Office hours: a boron-rich layer between source and sink

Lecturer: A boron glass lies on silicon at constant temperature, and the reaction between them leaves a compact boron-rich layer of thickness w. The glass is the source, the silicon is the sink, and the problem is whether the layer survives between them.

We treat a planar model system with four premises. First, the layer has a fixed boron density N. Second, the glass does not run out, and at every thickness the boron flux from the glass through the layer is G/w, with a constant permeability G. Third, the silicon is semi-infinite, is free of boron at t = 0 and has a constant diffusivity D; as long as the layer exists, it holds the silicon face at the saturation concentration Cₛ. Fourth, that face is treated as fixed at x = 0. Depth x and all fluxes count positive into the silicon, and a flux is a number of atoms per area and time.

The assumed parameters of the model are

N = 5 × 10²² cm⁻³,
G = 5 × 10⁵ cm⁻¹ s⁻¹,
Cₛ = 4 × 10²⁰ cm⁻³,
D = 10⁻¹² cm²/s.

The anneal lasts t₁ = 14400 s. Find:

(a) the flux that the silicon removes, and its dose at t₁;
(b) the thickness at t₁ of a layer that starts from zero, and the share of the supplied boron that enters the silicon;
(c) the least permeability that gives a thickness of wₘ = 1 nm at t₁;
(d) the smallest thickness, and the thickness at t₁, of a layer that starts from w₀ = 5 nm;
(e) the time at which the layer of (b) disappears if the supply is cut at t₁;
(f) the change in the thickness of (b) if the fourth premise is dropped and the whole layer grows into the silicon.

Student: I object to the order. All the boron has to cross the layer, so I should need G before I can find the dose in (a).

Lecturer: By the third premise the silicon sees a fixed concentration at its face, whatever the thickness of the layer. We solve (a) on that condition and then prove that the layer stays there to maintain it. The solution of ∂C/∂t = D ∂²C/∂x² with C = Cₛ at x = 0 and C = 0 at t = 0 is

C(x, t) = Cₛ erfc[x/(2√(Dt))],

where erfc z is 2/√π times the integral of exp(−y²) from z to infinity. The flux into the silicon is −D ∂C/∂x at x = 0, and the dose Q is its integral over time:

J = S/√t,  Q = 2S√t,  with S = Cₛ√(D/π).  (1)

With our data,

S = 4 × 10²⁰ cm⁻³ × 5.64 × 10⁻⁷ cm s^(−1/2) = 2.26 × 10¹⁴ cm⁻² s^(−1/2).

Since √t₁ = 120 s^(1/2), the flux at the end of the anneal is 1.88 × 10¹² cm⁻² s⁻¹ and the dose is Q = 5.42 × 10¹⁶ cm⁻².

Student: Then for (b) I set the supply G/w equal to the demand S/√t and read off w = G√t/S.

Lecturer: That thickness grows with time, and growth takes boron, but your equation has handed all the boron to the silicon. The layer stores Nw atoms per area, and this store changes by the supply minus the removal:

N dw/dt = G/w − S/√t.  (2)

Try w = a√t with a constant a. Then dw/dt = a/(2√t), each term of (2) is proportional to 1/√t, and the time cancels, leaving Na/2 = G/a − S. Multiplying by a gives

Na²/2 + Sa = G.  (3)

The product of the two roots is −2G/N, so one is positive and one negative. A thickness takes the positive root:

w = a√t,  a = [√(S² + 2NG) − S]/N.  (4)

Student: You add a squared sink strength to a density times a permeability. Those do not look like the same kind of quantity.

Lecturer: G is a flux times a length, so NG has the unit cm⁻³ × cm⁻¹ s⁻¹ = cm⁻⁴ s⁻¹, which is the unit of S². The numbers are

S² = 5.093 × 10²⁸ cm⁻⁴ s⁻¹,
2NG = 5.000 × 10²⁸ cm⁻⁴ s⁻¹,
√(S² + 2NG) = 3.177 × 10¹⁴ cm⁻² s^(−1/2).

Subtracting S leaves 9.20 × 10¹³ cm⁻² s^(−1/2), and dividing by N gives

a = 1.84 × 10⁻⁹ cm s^(−1/2),
w₁ = a√t₁ = 2.21 × 10⁻⁷ cm = 2.21 nm.

The layer then holds Nw₁ = 1.10 × 10¹⁶ cm⁻². The glass has supplied the time integral of G/(a√t), which is 2G√t₁/a = 6.52 × 10¹⁶ cm⁻², and this equals Nw₁ + Q.

Student: I want to call this a layer of low permeability, but G has a unit. Low compared with what?

Lecturer: Compare it with the sink through the pure number ε = 2NG/S². The share f of the supply that enters the silicon is S/√t divided by G/(a√t), so f = Sa/G at all times. Multiply the numerator and denominator of (4) by √(S² + 2NG) + S to get a = 2G/[√(S² + 2NG) + S]. Then

f = Sa/G = 2/[1 + √(1 + ε)].  (5)

We call the permeability low when the silicon takes more than half of the supply. By (5) that means ε < 8, or G < 4S²/N = 4.07 × 10⁶ cm⁻¹ s⁻¹. Our layer has ε = 0.982 and f = 0.831, so it qualifies: 83.1 percent of the boron passes into the silicon and 16.9 percent builds the layer.

Student: So my G√t/S had the larger part of the balance right.

Lecturer: It is the limit of (4) for ε → 0. By (5) it exceeds the thickness by the factor 1/f; here it gives 2.66 nm, too large by 20.4 percent. The opposite simplification drops the sink and gives w = √(2Gt/N), which is 5.37 nm at t₁. Both are upper bounds, because each omits a positive term on the left of (3).

Student: But (4) gives a positive a for any positive G, and the dose (1) does not contain G. I can make the layer as nearly impermeable as I like, and the silicon still receives its full dose. That looks like a contradiction.

Lecturer: The flux is set by the ratio G/w. As G tends to zero, w tends to zero in proportion to it, and G/w tends to S/√t. A less permeable layer is a thinner layer that passes the same flux to the silicon. This follows from the second premise, which keeps the law G/w at every thickness and puts no other resistance in series.

A threshold for G appears once you demand a definite thickness, as (c) does. The left side of (3) increases with a, so a√t₁ ≥ wₘ is equivalent to

G ≥ Swₘ/√t₁ + Nwₘ²/(2t₁).  (6)

The first term feeds the silicon and is 1.88 × 10⁵ cm⁻¹ s⁻¹. The second builds the layer and is 1.74 × 10⁴ cm⁻¹ s⁻¹. The least permeability is their sum, 2.05 × 10⁵ cm⁻¹ s⁻¹, and our G exceeds it.

Student: You still guessed the square root, and one solution of a nonlinear equation does not prove survival. In (d) the supply starts at the finite value G/w₀, while the demand S/√t diverges at t = 0. The sink wins, so it may eat the whole layer.

Lecturer: It wins at first, and we can solve (2) to see how far the layer thins. Write r = √t, and let −b be the negative root of (3):

b = [√(S² + 2NG) + S]/N = 1.09 × 10⁻⁸ cm s^(−1/2).

Then ab = 2G/N and b − a = 2S/N. Since dw/dr = 2r dw/dt, equation (2) becomes

dw/dr = ab r/w − (b − a).  (7)

Subtract a from both sides, or add b to both sides, and you get

d(w − ar)/dr = −(b/w)(w − ar),
d(w + br)/dr = (a/w)(w + br).

The first equation is linear and homogeneous in w − ar, so this difference keeps its sign as long as w is positive. It starts at w₀ > 0. Now divide each equation by its bracket, and add a times the first to b times the second. The right sides cancel, so a ln(w − ar) + b ln(w + br) is constant. With p = a/(a + b) and w = w₀ at r = 0,

(w − ar)^p (w + br)^(1−p) = w₀.  (8)

The thickness stays above a√t, so it cannot reach zero. That is the survival we needed in (a). Solving (8) for the first bracket gives

w − ar = w₀ [w₀/(w + br)]^(b/a),  (9)

which tends to zero as r grows. Every initial thickness therefore leads to the same parabola (4).

Student: If the layer first thins and later follows a growing parabola, it has to turn round somewhere.

Lecturer: Divide (8) by r and write u = w/r. Then (u − a)^p (u + b)^(1−p) = w₀/r, so u falls steadily from infinity toward a. By (7), dw/dr = ab/u − (b − a), which changes from negative to positive when u passes

k = ab/(b − a) = G/S.

It does pass that value, because k = a/f is larger than a. At that instant supply equals demand, so your first equation locates the minimum. Putting u = k gives

√t* = w₀/[(k − a)^p (k + b)^(1−p)],  w* = k√t*.  (10)

Here k = 2.22 × 10⁻⁹ cm s^(−1/2) and p = 0.145. The layer thins from 5 nm to w* = 1.42 nm at t* = 4090 s, within the anneal, and then grows again.

For the thickness at t₁ we solve (9) numerically with the exponent b/a = 5.91. The result is w = 2.215 nm, against 2.208 nm for the layer that started from zero. The initial difference of 5 nm has shrunk to 0.0069 nm, less than one percent of the thickness.

The thickness w is plotted against time up to t₁, with the assumed N, G, Cₛ and D, for the layer that starts from w₀ = 5 nm and for the layer that starts from zero. The first thins as long as it lies above the curve k√t, on which supply equals demand, and crosses that curve at its minimum of 1.42 nm at t* = 4090 s. It then grows and approaches the parabola a√t from above.

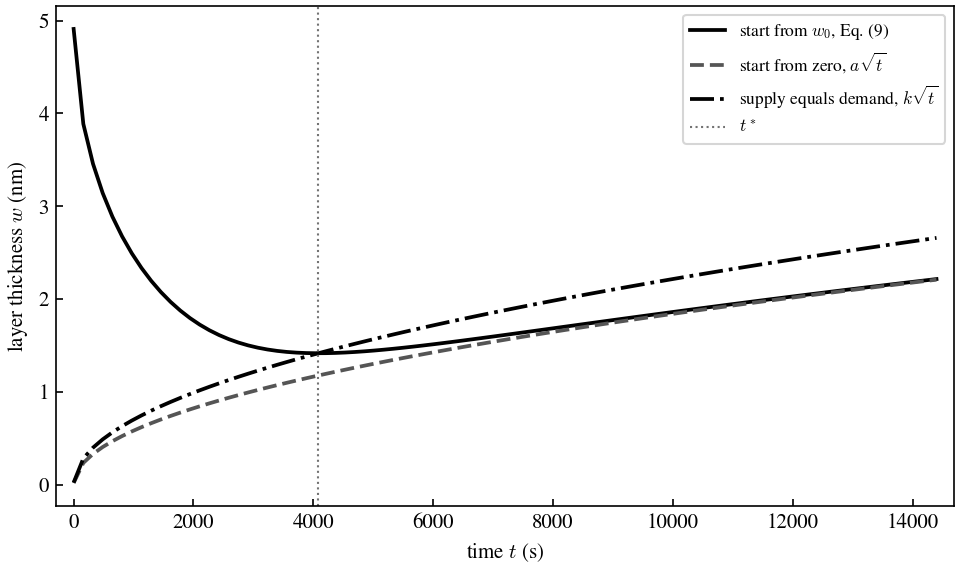

Student: In (e) the supply is cut and the layer becomes the source. Should the clock in S/√t not restart at t₁?

Lecturer: The silicon face stays at Cₛ until the layer is gone. Its boundary condition has not changed, so (1) continues with the same clock. Equation (2) loses its first term and becomes N dw/dt = −S/√t. Integrating from t₁, where w = a√t₁, to the time t₂, where w = 0, gives

Na√t₁ = 2S(√t₂ − √t₁).

Hence √t₂ = √t₁ [1 + Na/(2S)]. Dividing (3) by Sa shows that the bracket is G/(Sa) = 1/f, so

t₂ = t₁/f² = 2.09 × 10⁴ s.  (11)

The layer outlasts its supply by 6470 s. The dose at that moment is 2S√t₂ = 2S√t₁/f = 6.52 × 10¹⁶ cm⁻², which is all the boron that the glass delivered up to t₁.

Student: That leaves the fixed face. If the layer grows into the silicon, the face moves through the diffusion profile, and (1) is no longer the right sink. The parabola itself might be lost.

Lecturer: Keep the silicon at rest, measure x from its original face, and let the face lie at x = w = a′√t. The argument x/(2√(Dt)) then has the constant value λ = a′/(2√D) at the face. The profile

C = Cₛ erfc[x/(2√(Dt))]/erfc λ

solves the diffusion equation and equals Cₛ there. Integration by parts shows that the integral of erfc z from λ to infinity is exp(−λ²)/√π − λ erfc λ. The boron in the remaining silicon is therefore 2S′√t, with

S′ = Cₛ√D [exp(−λ²)/(√π erfc λ) − λ].  (12)

For λ = 0 this is S. Conservation of boron says that Nw + 2S′√t grows at the rate G/w. Each term again varies as 1/√t, so the parabola remains, and (3) is replaced by

Na′²/2 + S′a′ = G,

with S′ depending on a′ through λ. Solving this numerically gives λ = 9.21 × 10⁻⁴. The sink strength S′ is below S by 0.059 percent, and a′ is above a by 0.042 percent. With the moving face the model layer is 2.209 nm thick at t₁, against 2.208 nm with the fixed face, a change of less than one part in a thousand.